# Two errors, one mixing step

Take a 2 nm metal film with aluminium's electron density, its ions smeared into a uniform background. To find its self-consistent density, guess one, solve for the electrons in the potential it makes, and move the guess a fraction $\alpha$ of the way towards the output. Near the solution, output minus guess is $-\lambda$ times the error, so each step multiplies the error by $1-\alpha\lambda$. The curves follow this linear rule, with the same $\alpha$ for both errors.

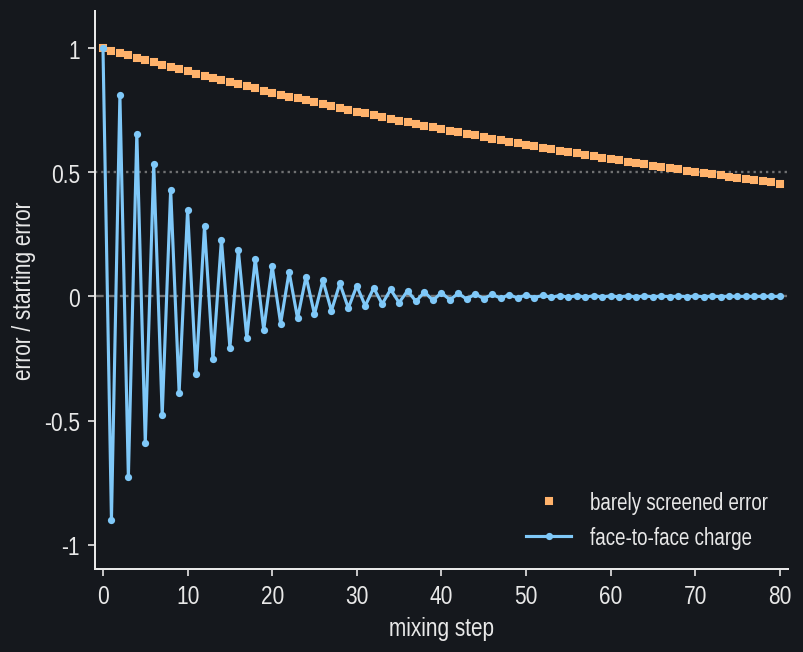

If the electrons hardly respond to an error, $\lambda\approx1$. Each step then removes only the fraction $\alpha$, which gives the slow orange decay. Find the step $N$ where the orange squares cross the upper dotted line. Since $(1-\alpha)^N=\tfrac12$ and $\alpha$ is small, $\alpha\approx0.69/N$.

Charge misplaced from one face to the other creates a potential difference across the film. The electrons answer by overcorrecting, so $\lambda$ is large. The first blue point after the start gives the factor $1-\alpha\lambda$. It is negative, so the error changes sign at every step; its size is below 1, so the swings die out.

Now divide: $\lambda=(1-\text{blue factor})/\alpha$. You should get roughly 190. That is the film's overreaction, and it's why $\alpha$ must be so small.